QUESTION

Why is the ion peak in a triangular voltage sweep qQ_m/(12kT) high?

I am modelling a metal-oxide-silicon capacitor with a gate oxide 200 nm thick. The oxide holds Li⁺ ions at an areal density of 5 × 10⁸ cm⁻², and the capacitor is kept at 200 °C. The voltage across the oxide is ramped up and down at a constant 5 mV/s between −2 V and +2 V, and the current into the gate is divided by the ramp rate. The ions are to stay in quasi-equilibrium throughout.

With V the oxide voltage and v = qV/kT, the ionic part of the capacitance per area should be

C_ion = (qQ_m/kT) · [1/v² − 1/(4 sinh²(v/2))],

with a peak of qQ_m/(12kT) at v = 0. Where does the 12 come from? I would like two derivations that do not lean on each other, and a list of what each one takes for granted.

ANSWER

The 12 comes from the variance of a uniform distribution on an interval of unit length, which is 1/12. At V = 0 the ions are spread evenly through the oxide, and the peak measures how widely they are spread. The first route below obtains this from statistical mechanics. The second obtains the same curve from the drift and diffusion of the ions during the ramp.

CONVENTIONS AND SHARED PREMISES

The coordinate x runs from the gate at x = 0 to the silicon at x = d, and u = x/d. V is the potential at x = 0 minus the potential at x = d, so a positive V drives positive ions towards the silicon. The elementary charge is q > 0. There are N ions per area, each of charge +q, and Q_m = qN. The permittivity of the oxide is ε, and C_ox = ε/d is its capacitance per area without ions. Capacitances, charges and currents are per area unless a total is named. The gate current J is positive when it charges the gate positively.

The silicon surface potential is taken as constant during the sweep. The gate voltage and the oxide voltage then differ by a constant, and both move at the same rate.

The ions are dilute in this sense: each one moves in the uniform field V/d, and the potential made by the other ions is dropped from its energy. They cannot leave the oxide, and their number is fixed.

I write

f(v) = 1/v² − 1/(4 sinh²(v/2)),

so that the claim is C_ion = (qQ_m/kT) f(v), with its peak at f(0) = 1/12.

ROUTE 1: FREE ENERGY AND CHARGE FLUCTUATIONS

Step 1. The gate charge for given ion positions.

Take a capacitor of area A with M = NA ions at positions u₁, …, u_M. Average the field over the area. Gauss's law gives the averaged field at depth x as

εE(x) = Q/A + (q/A) · (number of ions between 0 and x),

where Q is the total gate charge. The integral of E from 0 to d has to equal V. An ion at x_i contributes to the field over the remaining length d − x_i, so

εV = Qd/A + (q/A) Σ (d − x_i).

Solving for the gate charge,

Q = A C_ox V − q Σ (1 − u_i).

An ion next to the gate (u = 0) induces a full −q there, and an ion next to the silicon (u = 1) induces nothing there.

Step 2. The energy that belongs to a fixed voltage.

Let U be the electrostatic energy at fixed ion positions. When the source moves a charge dQ across the voltage V, it does work V dQ, so dU = V dQ. With the voltage held by a source, the statistical weight involves

H = U − QV, for which dH = −Q dV at fixed positions.

Inserting Q from step 1 and integrating from V = 0,

H = W − ½ A C_ox V² + qV Σ (1 − u_i).

W is the energy at V = 0. It contains the interactions among the ions and with their images in the electrodes. The premise of an otherwise uniform field means that W is treated as independent of the positions.

Step 3. The partition function.

The ions are in equilibrium at the momentary V, so each arrangement has the weight exp(−H/kT). The weight factorises into one factor per ion, and the integral over positions becomes a power of

z(v) = ∫₀¹ exp[−v(1 − u)] du = [1 − exp(−v)]/v.

Momenta, lateral positions and the indistinguishability of the ions contribute factors that do not depend on V. The free energy at fixed voltage is therefore

G(V) = −½ A C_ox V² − M kT ln z(v) + constant.

Step 4. Two derivatives.

Because −∂H/∂V = Q for each arrangement, the mean charge is ⟨Q⟩ = −dG/dV. A second derivative gives the total capacitance:

d⟨Q⟩/dV = −d²G/dV² = A C_ox + M kT (q/kT)² · d²(ln z)/dv².

Dividing by A and using M/A = N and qN = Q_m,

C_ion = (qQ_m/kT) · d²(ln z)/dv².

From ln z = ln[1 − exp(−v)] − ln v,

d(ln z)/dv = 1/[exp(v) − 1] − 1/v,

d²(ln z)/dv² = 1/v² − exp(v)/[exp(v) − 1]².

Since exp(v) − 1 = 2 exp(v/2) sinh(v/2), the last fraction is 1/(4 sinh²(v/2)). This is f(v), and the formula for C_ion follows.

Step 5. Why the value at zero is 1/12.

The second derivative of ln z is a variance. Differentiating the integral for z twice gives

d²(ln z)/dv² = ⟨(1 − u)²⟩ − ⟨1 − u⟩² = ⟨u²⟩ − ⟨u⟩².

At v = 0 all positions carry equal weight, so

⟨u²⟩ − ⟨u⟩² = 1/3 − 1/4 = 1/12.

Equivalently, C_ion is the variance of the total gate charge divided by A kT. At V = 0 each ion contributes q²/12 to that variance.

Step 6. Why v = 0 is the peak.

f is even, so it suffices to take v > 0. With y = v/2,

df/dv = ¼ [cosh y/sinh³y − 1/y³].

This is negative if sinh y/(cosh y)^(1/3) > y. Both sides vanish at y = 0. With c = cosh y, the derivative of the left side minus the right side is

(2/3) c^(2/3) + (1/3) c^(−4/3) − 1.

The weighted arithmetic mean of c^(2/3) and c^(−4/3), with weights 2/3 and 1/3, is at least their weighted geometric mean, which is c^(4/9 − 4/9) = 1. For y > 0 the two numbers differ, so the inequality is strict and the derivative is positive. Hence f falls steadily on both sides of v = 0, and the curve has a single peak there.

A single rounded maximum touches the line at 1/12 at v = 0, and the curve falls to half that height at v = ±4.16. Plotted is f(v), the ionic capacitance in units of qQ_m/kT, against the reduced voltage v, so the curve is the same for every temperature and ion density.

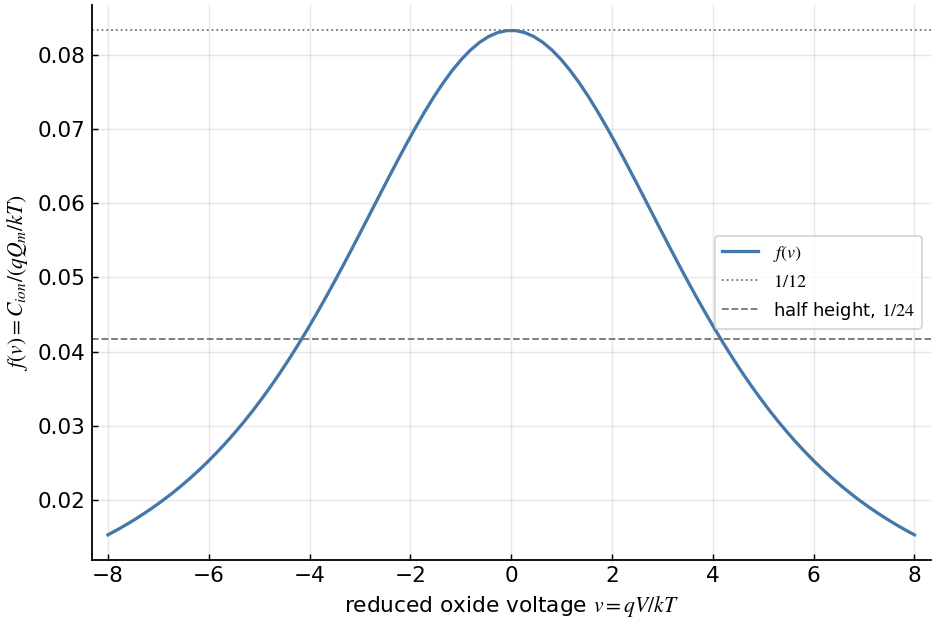

Step 7. From capacitance to current.

In quasi-equilibrium the charge per area is a function of V, so J = (C_ox + C_ion) dV/dt. The current changes sign when the ramp turns round, while J divided by dV/dt is the same function of V on both branches. Its ionic part has the peak

C_ion(0) = qQ_m/(12kT).

ROUTE 2: DRIFT AND DIFFUSION DURING THE RAMP

This route starts from the motion of the ions. It uses neither the partition function nor the gate charge formula of route 1.

Step 1. The current in the external circuit.

Let n(x,t) be the ion density and Φ(x,t) the ion flux, counted positive towards the silicon. In a planar capacitor the sum of displacement and conduction current does not depend on x:

J = ε ∂E/∂t + qΦ.

At the gate surface Φ = 0, so J is the current that charges the gate. Average the equation over the oxide. The integral of E is V, and hence

J = C_ox dV/dt + q ∫₀¹ Φ du.

The second term is the ionic current J_ion.

Step 2. The equation of motion.

With diffusion coefficient D and mobility qD/kT (the Einstein relation), the flux in the uniform field V/d is

Φ = −D ∂n/∂x + (qD/kT) n V/d.

Write n = (N/d) p(u,t), where p integrates to 1 over u. Then

Φ = (ND/d²) (v p − ∂p/∂u).

Conservation of ions, ∂n/∂t = −∂Φ/∂x, becomes

∂p/∂t = (D/d²) ∂/∂u (∂p/∂u − v p),

with Φ = 0 at u = 0 and at u = 1.

Step 3. A slow ramp.

On one branch of the triangle dv/dt is constant. Define the dimensionless rate

δ = (d²/D) dv/dt.

Once the transient from the start of the branch has decayed, p depends on time through v alone, and

δ ∂p/∂v = ∂/∂u (∂p/∂u − v p).

Expand p = p₀(u,v) + δ p₁(u,v) + ….

Order zero: ∂p₀/∂u − v p₀ does not depend on u, and it vanishes at the walls. So it vanishes everywhere, and normalisation gives

p₀ = v exp(vu)/[exp(v) − 1].

This profile carries no flux, so the current has to come from the next order.

Order one: ∂/∂u (∂p₁/∂u − v p₁) = ∂p₀/∂v. Integrate from the gate wall:

∂p₁/∂u − v p₁ = ∂P/∂v, where P(u,v) = ∫₀ᵘ p₀ du′ = [exp(vu) − 1]/[exp(v) − 1].

At u = 1, P equals 1 for every v, so ∂P/∂v = 0 and the flux vanishes at the silicon wall as well.

Step 4. The flux and its average.

To first order in δ,

Φ = −(ND/d²) δ ∂P/∂v = −N (dv/dt) ∂P/∂v.

The diffusion coefficient has cancelled. For the circuit current we need

∫₀¹ P du = 1/v − 1/[exp(v) − 1].

Therefore

J_ion = −Q_m (dv/dt) · d/dv {1/v − 1/[exp(v) − 1]}
= Q_m (dv/dt) {1/v² − exp(v)/[exp(v) − 1]²}
= Q_m (dv/dt) f(v).

With dv/dt = (q/kT) dV/dt, division by dV/dt gives C_ion = (qQ_m/kT) f(v).

Step 5. The peak, by a series.

The partial-fraction expansion of 1/sinh² reads

1/(4 sinh²(v/2)) = Σ 1/(v + 2πik)², summed over all integers k.

The term k = 0 cancels the 1/v² in f. Pairing k with −k and writing a_k = 4π²k²,

f(v) = 2 Σ (a_k − v²)/(a_k + v²)², summed over k = 1, 2, 3, ….

At v = 0 this is

f(0) = (1/(2π²)) Σ 1/k² = (1/(2π²)) (π²/6) = 1/12.

For v ≠ 0 each term is smaller than 1/a_k, because a_k(a_k − v²) < (a_k + v²)². Hence f(v) < f(0), and the peak is again qQ_m/(12kT) at v = 0.

Step 6. The lag of the ions.

The transport route also tells how far the ions trail behind the voltage. For small v, P = u + v(u² − u)/2 + …, so at v = 0 the first-order equation is ∂p₁/∂u = (u² − u)/2. Since p₁ must integrate to zero,

p₁ = u³/6 − u²/4 + 1/24, and ∫₀¹ u p₁ du = −1/120.

The mean position ⟨u⟩ is thus displaced by −δ/120 as the ramp passes v = 0. In equilibrium ⟨u⟩ changes with v at the rate 1/12. The ions therefore sit where equilibrium would have placed them at a v smaller by δ/10, which is a delay of d²/(10D).

The height of the peak is less sensitive. Integrating Φ by parts gives J_ion = Q_m d⟨u⟩/dt. Exchanging the two walls sends u to 1 − u, v to −v and δ to −δ. The first-order displacement of ⟨u⟩ is therefore an even function of v, and its slope vanishes at v = 0. The maximum can move by an amount of order δ, but its height changes first at order δ².

NUMBERS FOR YOUR MODEL

Two further parameters are assumed: a relative permittivity of 4 for the oxide and a diffusion coefficient D of 2 × 10⁻¹⁰ cm²/s for the ions. The results that use them belong to this model.

Thermal voltage kT/q: 40.8 mV.

Ionic charge Q_m: 0.0801 nC/cm².

Peak ionic capacitance qQ_m/(12kT): 0.164 nF/cm².

Oxide capacitance C_ox: 17.7 nF/cm². The ionic peak is 0.925 percent of it.

Ionic current at the peak: 0.819 pA/cm², on top of a displacement current of 88.5 pA/cm².

Full width of the peak at half height: f(v) = 1/24 at v = ±4.16, so the width is 339 mV.

The area under the peak gives the ion charge. Between −V and +V it is Q_m times the change of ⟨u⟩. From route 1, ⟨u⟩ = 1 − 1/v + 1/[exp(v) − 1], so the captured fraction is

coth(v/2) − 2/v.

It tends to 1 for a wide sweep. For your limits of ±2 V it is 0.959. Dividing the full area Q_m by the peak height gives 12kT/q, or 489 mV, so height and area are tied together by the temperature.

Rate of the ramp: δ = 0.245. To first order in δ, the ions trail the voltage by 1 mV at the centre of the peak.

WHAT EACH ROUTE ASSUMES

Both routes assume

• a planar oxide with one permittivity and a constant silicon surface potential;
• a fixed number of singly charged ions, with no exchange with the electrodes and no binding at the interfaces;
• a uniform field acting on each ion.

The last premise can be checked for the mean potential of the ions themselves. With both electrodes held at zero, that potential is

ψ(u) = (Q_m d/ε) ∫₀¹ g(u,u′) p(u′) du′,

where g is the smaller of u and u′ times (1 − the larger). Since g ≤ 1/4, ψ is at most Q_m d/(4ε). In your model this bound is 0.0277 kT/q. It covers the averaged potential of the ion layer, while the attraction of a single ion to its own image is excluded by premise.

Route 1 also assumes

• that the ions have the canonical distribution at each momentary voltage;
• that the electrostatic energy defines the weights, with W independent of the positions.

It needs no mobility, no diffusion coefficient and no law for the flux. For the same reason it does not say how slow the ramp must be.

Route 2 also assumes

• a flux that is the sum of drift and diffusion, with the Einstein relation between the two coefficients;
• walls that pass no ions;
• a ramp slow enough for the expansion in δ, and a transient that has decayed before the peak is reached.

It needs no canonical ensemble. Temperature enters through the Einstein relation: if the ratio of mobility to D were r, the same steps with v = rV would give a peak of rQ_m/12. The value of D affects the lag but cancels from the quasi-equilibrium curve.

So the two routes share the geometry and the uniform field, and they differ in the physics that makes the ions respond. In the first, the 1/12 is the variance of an ion's position. In the second, it is the flux needed to keep the ion profile in step with the ramp.